# Central density dip under a ring-shaped ionisation zone

**Question.** An inductive discharge between two absorbing plates a distance $h$ apart ionises the gas in a thin ring of radius $a$. Derive, by two different methods, the ratio of the plasma density on the axis to that at the ring. Find the condition on $a$ that keeps the central dip within a tolerance $\varepsilon$. Evaluate the results for a large-panel nitrogen reactor with $a$ = 300 mm and $h$ = 200 mm, and state what each method assumes.

## Model and conventions

Use cylindrical coordinates $(r,\varphi,z)$, with the plates at $z=0$ and $z=h$. The nitrogen plasma is modelled as a quasineutral mixture of electrons and one species of positive ion, each of density $n$. Their common flux is $\boldsymbol\Gamma=-D\nabla n$, with a constant ambipolar diffusion coefficient $D$. The state is steady, and no particles are lost in the volume. The particle balance $\nabla\cdot\boldsymbol\Gamma=S$ then reads

$$-D\nabla^2 n=S. \tag{1}$$

"Absorbing" means $n=0$ on both plates. The plates are laterally unbounded, and $n$ is bounded and tends to zero as $r\to\infty$.

The ionisation rate per unit volume is prescribed. It is concentrated at $r=a$, is uniform around the ring and has the shape of the lowest axial mode:

$$S=\sigma\,\delta(r-a)\sin kz,\qquad k=\frac{\pi}{h}. \tag{2}$$

The constant $\sigma$ is the number of electron–ion pairs made per unit time and per unit area of the cylinder $r=a$ at the midplane. Integration over the volume gives the total production rate

$$Q=2\pi a\,\sigma\,\frac{2h}{\pi}=4ah\sigma .$$

The symbols $n(0)$ and $n(a)$ denote the midplane densities on the axis and at the ring. The dimensionless ring radius and the dip are

$$\xi=ka=\frac{\pi a}{h},\qquad \Delta=1-\frac{n(0)}{n(a)} .$$

$I_\nu$ and $K_\nu$ are the modified Bessel functions of the first and second kind.

## Derivation 1: separation of variables and matching

**Step 1. Separate the axial dependence.** The source and the boundaries are axisymmetric, so seek an axisymmetric density. A sine series satisfies the conditions on the plates:

$$n(r,z)=\sum_{m=1}^{\infty}f_m(r)\sin mkz .$$

Insert it in (1) and use the orthogonality of the sines on $0<z<h$:

$$\frac1r\frac{d}{dr}\left(r\frac{df_m}{dr}\right)-m^2k^2f_m=-\frac{\sigma}{D}\,\delta(r-a)\,\delta_{m1}. \tag{3}$$

For $m\ge2$ the equation has no source, and its solutions are combinations of $I_0(mkr)$ and $K_0(mkr)$. The first grows without bound at large $r$ and the second diverges on the axis, so $f_m=0$. Hence $n=f(r)\sin kz$ with $f=f_1$, and the ratio of the densities at two radii is the same at every height between the plates.

**Step 2. Solve inside the ring.** For $r<a$, equation (3) becomes

$$f''+\frac{f'}{r}-k^2f=0 .$$

A power series $f=\sum_l c_l r^l$ requires $c_1=0$ and $l^2c_l=k^2c_{l-2}$ for $l\ge2$. The odd coefficients vanish, and the even ones are $c_{2j}=c_0\,(k/2)^{2j}/(j!)^2$. Therefore

$$f(r)=f(0)\sum_{j=0}^{\infty}\frac{(kr/2)^{2j}}{(j!)^2}=f(0)\,I_0(kr). \tag{4}$$

The second solution, $K_0(kr)$, diverges logarithmically on the axis and is excluded because $n$ is bounded.

**Step 3. Solve outside the ring.** For $r>a$ the same homogeneous equation holds. Decay at infinity excludes $I_0$ and leaves $f\propto K_0(kr)$.

**Step 4. Match at the ring.** The function $f$ is continuous at $r=a$, since a jump would produce a derivative of the delta function, which (3) does not contain. Continuity is met by writing

$$f=C\,K_0(\xi)\,I_0(kr)\quad(r\le a),\qquad f=C\,I_0(\xi)\,K_0(kr)\quad(r\ge a).$$

Multiply (3) by $r$ and integrate across the ring to obtain the jump in slope:

$$f'(a^+)-f'(a^-)=-\frac{\sigma}{D}.$$

With $I_0'=I_1$ and $K_0'=-K_1$, this condition is

$$Ck\,\bigl[I_0(\xi)K_1(\xi)+I_1(\xi)K_0(\xi)\bigr]=\frac{\sigma}{D}.$$

By the Wronskian identity the bracket equals $1/\xi$. Thus $C=\sigma a/D=Q/(4hD)$, and

$$n(r,z)=\frac{Q}{4hD}\,I_0(kr_<)\,K_0(kr_>)\,\sin kz, \tag{5}$$

where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $a$. Since $I_0$ increases and $K_0$ decreases, the density rises from the axis to a maximum at the ring and falls beyond it.

**Step 5. Form the ratio.** With $I_0(0)=1$, equation (5) gives

$$\boxed{\frac{n(0)}{n(a)}=\frac{1}{I_0(\pi a/h)}} \tag{6}$$

**Check by particle balance.** The flux into each plate is $Dkf(r)$. The required integrals are $\int_0^a rI_0(kr)\,dr=aI_1(\xi)/k$ and $\int_a^\infty rK_0(kr)\,dr=aK_1(\xi)/k$. The loss to both plates is therefore

$$2Dk\int_0^\infty 2\pi r f\,dr=4\pi\sigma a^2\bigl[K_0(\xi)I_1(\xi)+I_0(\xi)K_1(\xi)\bigr]=\frac{4\pi\sigma a^2}{\xi}=4ah\sigma ,$$

which equals the production rate $Q$.

## Derivation 2: superposition of filaments by plane waves

This method builds the ring from straight filaments that run from plate to plate. It uses neither the radial differential equation nor a matching condition.

**Step 1. Find the response to one filament.** In Cartesian coordinates take the unit source $\delta(x)\,\delta(y)\sin kz$, and write the density it produces as $g(x,y)\sin kz/D$. Each function $e^{i(px+qy)}\sin kz$ vanishes on the plates and is an eigenfunction of $-\nabla^2$ with eigenvalue $p^2+q^2+k^2$. The source contains all these functions with equal weight $1/(2\pi)^2$. Division by the eigenvalue solves (1):

$$g(x,y)=\iint\frac{dp\,dq}{(2\pi)^2}\,\frac{e^{i(px+qy)}}{p^2+q^2+k^2}.$$

The denominator is invariant under rotations in the $(p,q)$ plane, so $g$ is a function of the distance $\rho=\sqrt{x^2+y^2}$.

**Step 2. Reduce it to a single integral.** Let $x>0$ and $\gamma=\sqrt{q^2+k^2}$. Close the $p$ contour in the upper half-plane, around the pole $p=i\gamma$:

$$\int_{-\infty}^{\infty}\frac{dp}{2\pi}\,\frac{e^{ipx}}{p^2+\gamma^2}=\frac{e^{-\gamma x}}{2\gamma}.$$

Substitute $q=k\sinh t$, so that $\gamma=k\cosh t$ and $dq=\gamma\,dt$:

$$g=\frac{1}{4\pi}\int_{-\infty}^{\infty}\exp\bigl(-kx\cosh t+iky\sinh t\bigr)\,dt,\qquad x>0. \tag{7}$$

Choosing $x=\rho$ and $y=0$ gives

$$g(\rho)=\frac{1}{4\pi}\int_{-\infty}^{\infty}e^{-k\rho\cosh t}\,dt, \tag{8}$$

which is positive and decreases with $\rho$.

**Step 3. Add the filaments.** The element $d\varphi$ of the ring is a filament of strength $\sigma a\,d\varphi$ at $(a\cos\varphi,\,a\sin\varphi)$. Equation (1) is linear, so the midplane density at the point $(r,0)$ is

$$n(r)=\frac{\sigma a}{D}\int_0^{2\pi}g\Bigl(\sqrt{r^2+a^2-2ar\cos\varphi}\Bigr)\,d\varphi. \tag{9}$$

Every filament is at distance $a$ from the axis, and hence

$$n(0)=\frac{2\pi\sigma a}{D}\,g(a). \tag{10}$$

**Step 4. Evaluate the sum outside the ring.** For $r>a$ the separation from a filament has components $x=r-a\cos\varphi>0$ and $y=-a\sin\varphi$. Equation (7) therefore applies to every filament, and its exponent is

$$-kr\cosh t+\xi\,(\cos\varphi\cosh t-i\sin\varphi\sinh t)=-kr\cosh t+\xi\cos(\varphi+it).$$

The modulus of the integrand is at most $e^{-k(r-a)\cosh t}$. The double integral converges absolutely, so the $\varphi$ integration may be done first.

Put $w=e^{i\varphi-t}$, so that $\cos(\varphi+it)=(w+w^{-1})/2$, and expand the exponential in powers of $\xi$. Every nonzero power of $w$ averages to zero over $\varphi$. Odd powers of $w+w^{-1}$ have no constant term, and the power $2j$ has the constant term $\binom{2j}{j}$. Thus

$$\frac{1}{2\pi}\int_0^{2\pi}e^{\xi\cos(\varphi+it)}\,d\varphi=\sum_{j=0}^{\infty}\frac{(\xi/2)^{2j}}{(2j)!}\binom{2j}{j}=\sum_{j=0}^{\infty}\frac{(\xi/2)^{2j}}{(j!)^2}=I_0(\xi).$$

This average is independent of $t$. The remaining $t$ integral is (8) with $\rho=r$, so

$$n(r)=\frac{2\pi\sigma a}{D}\,I_0(\xi)\,g(r),\qquad r>a. \tag{11}$$

**Step 5. Approach the ring.** As $r$ decreases to $a$, the distance to every filament decreases, and the integrand of (9) increases. By the monotone convergence theorem the limit may be taken under the integral, so (11) holds at $r=a$ as well. In the quotient of (10) and (11) the factor $g(a)$ cancels:

$$\boxed{\frac{n(0)}{n(a)}=\frac{1}{I_0(\xi)}=\frac{1}{I_0(\pi a/h)}}$$

This is (6) again. The integral representation $K_0(s)=\int_0^\infty e^{-s\cosh t}\,dt$ turns (8) into $g=K_0(k\rho)/2\pi$. Equations (10) and (11) therefore also reproduce the amplitude of (5).

## Condition for a small dip

Both derivations give the same series. With $u=\xi^2/4$,

$$\Delta=1-\frac{1}{I_0(\xi)},\qquad I_0(\xi)=\sum_{j=0}^{\infty}\frac{u^j}{(j!)^2}=1+u+\frac{u^2}{4}+\dots$$

The series increases steadily from 1 to infinity. For a tolerance $0<\varepsilon<1$, the requirement $\Delta\le\varepsilon$ is therefore equivalent to

$$a\le a_{\max}=\frac{h\,\xi_\varepsilon}{\pi},\qquad I_0(\xi_\varepsilon)=\frac{1}{1-\varepsilon}. \tag{12}$$

Expansion of the reciprocal gives $\Delta=u-\tfrac34u^2+O(u^3)$. Setting $\Delta=\varepsilon$ and inverting gives $u_\varepsilon=\xi_\varepsilon^2/4=\varepsilon+\tfrac34\varepsilon^2+O(\varepsilon^3)$, so that

$$a_{\max}=\frac{2h\sqrt{\varepsilon}}{\pi}\left[1+\frac38\,\varepsilon+O(\varepsilon^2)\right].$$

To leading order in $\varepsilon$, a small dip requires

$$\boxed{a\le\frac{2h\sqrt{\varepsilon}}{\pi}} \tag{13}$$

The limiting radius can also be bracketed at finite $\varepsilon$. Term-by-term comparison with the geometric series gives $I_0<1/(1-u)$ for $0<u<1$, which implies $u_\varepsilon>\varepsilon$. Keeping the first two terms gives $I_0>1+u$, which implies $u_\varepsilon<\varepsilon/(1-\varepsilon)$. Hence

$$\frac{2h}{\pi}\sqrt{\varepsilon}<a_{\max}<\frac{2h}{\pi}\sqrt{\frac{\varepsilon}{1-\varepsilon}}. \tag{14}$$

Condition (13) is thus sufficient for every tolerance in $0<\varepsilon<1$, and $a_{\max}$ exceeds its right side by a factor smaller than $(1-\varepsilon)^{-1/2}$.

## The nitrogen reactor

Both $D$ and $Q$ cancel from (6), so the model needs no transport or ionisation data for nitrogen. The given dimensions yield a radial scale length $1/k=h/\pi$ of 63.7 mm, with $\xi$ = 4.71 and $I_0(\xi)$ = 21.1.

The density on the axis is then 0.0474 times that at the ring, and the dip is $\Delta$ = 0.953.

As a check, take densities in units of $Q/(4hD)$. Equation (10) gives 0.00506 on the axis, and numerical integration of (9) gives 0.107 at the ring. Their quotient is 0.0474, in agreement with (6).

The table lists the limiting ring radius at the given spacing, with the bounds (14). Its last column is the smallest spacing, $h_{\min}=\pi a/\xi_\varepsilon$, that meets the tolerance at the given ring radius.

| $\varepsilon$ | Lower bound (mm) | $a_{\max}$ from (12) (mm) | Upper bound (mm) | $h_{\min}$ (mm) |
|---|---|---|---|---|
| 0.02 | 18.0 | 18.1 | 18.2 | 3310 |
| 0.05 | 28.5 | 29.0 | 29.2 | 2070 |
| 0.2 | 56.9 | 61.8 | 63.7 | 971 |

The model reactor meets none of these tolerances. For $\varepsilon$ = 0.05, its ring radius is 10.3 times the limiting value.

The plot below shows the dip against the ring radius at $h$ = 200 mm on logarithmic axes, together with the bounds $u/(1+u)<\Delta<u$ that lead to (14), where $u=(\pi a/2h)^2$. For small rings the three curves nearly coincide and the dip grows as $a^2$, reaching the tolerance $\varepsilon$ = 0.05 at $a_{\max}$ = 29.0 mm. For large rings the dip levels off towards 1, and the reactor, with $a$ = 300 mm and $\Delta$ = 0.953, lies far outside the range in which $\Delta\approx u$.

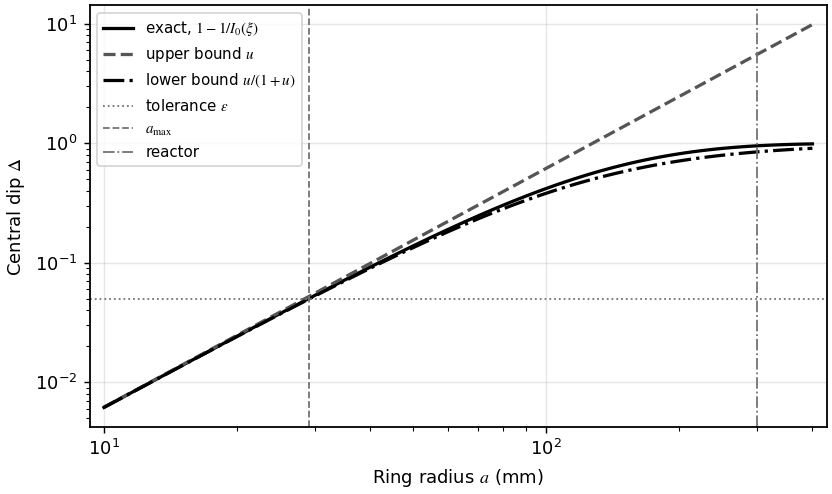

## What each route assumes

**Premises common to both.** The plasma is steady and quasineutral, $D$ is constant, there is no volume loss, and the density vanishes on both plates. The source is prescribed independently of $n$, has zero radial width and lies in the lowest axial mode.

The axial mode and the absence of volume loss enter both routes through the constant $k^2$, in (3) and in the eigenvalue $p^2+q^2+k^2$. A source proportional to $\sin mkz$, with a loss term $\nu n$ of constant frequency $\nu\ge0$ added to the left side of (1), replaces that constant by

$$\kappa^2=m^2k^2+\frac{\nu}{D}.$$

The ratio of the radial amplitudes becomes $1/I_0(\kappa a)$. Either change makes $\kappa$ larger than $k$ and deepens the dip.

**Route 1** assumes axial symmetry, a bounded density on the axis and no source in $r<a$. The ratio follows from the interior solution (4) and continuity, while the outer boundary condition fixes the amplitude. Equation (6) therefore also holds for an axisymmetric source of finite width in the lowest mode, if $a$ denotes its inner edge.

It likewise survives an absorbing side wall at a radius $R>a$. The outer solution $K_0(kr)$ is then replaced by

$$K_0(kr)-\frac{K_0(kR)}{I_0(kR)}\,I_0(kr),$$

which vanishes at $R$ and has the same Wronskian with $I_0(kr)$. The constant $C$ is unchanged, and the whole interior profile is multiplied by

$$1-\frac{I_0(\xi)\,K_0(kR)}{K_0(\xi)\,I_0(kR)}.$$

For an assumed wall radius of 400 mm this factor is 0.956, and it cancels from $n(0)/n(a)$.

**Route 2** assumes linear superposition in a laterally unbounded, uniform slab, so that every filament produces the same function $g$ of distance. A side wall breaks that translation invariance and lies outside its premises.

The function $g$ does not depend on the source being axisymmetric. Let the strength vary around the ring as $\sigma(\varphi)$. Equation (10) then holds with the mean of $\sigma$, because all filaments are equally far from the axis. Averaging the density around the circle $r=a$ gives each filament the same angular integral as in (9), so (11) holds at $r=a$ for the averaged density and the mean of $\sigma$. Equation (6) then remains valid with $n(a)$ read as the azimuthal mean of the density at the ring.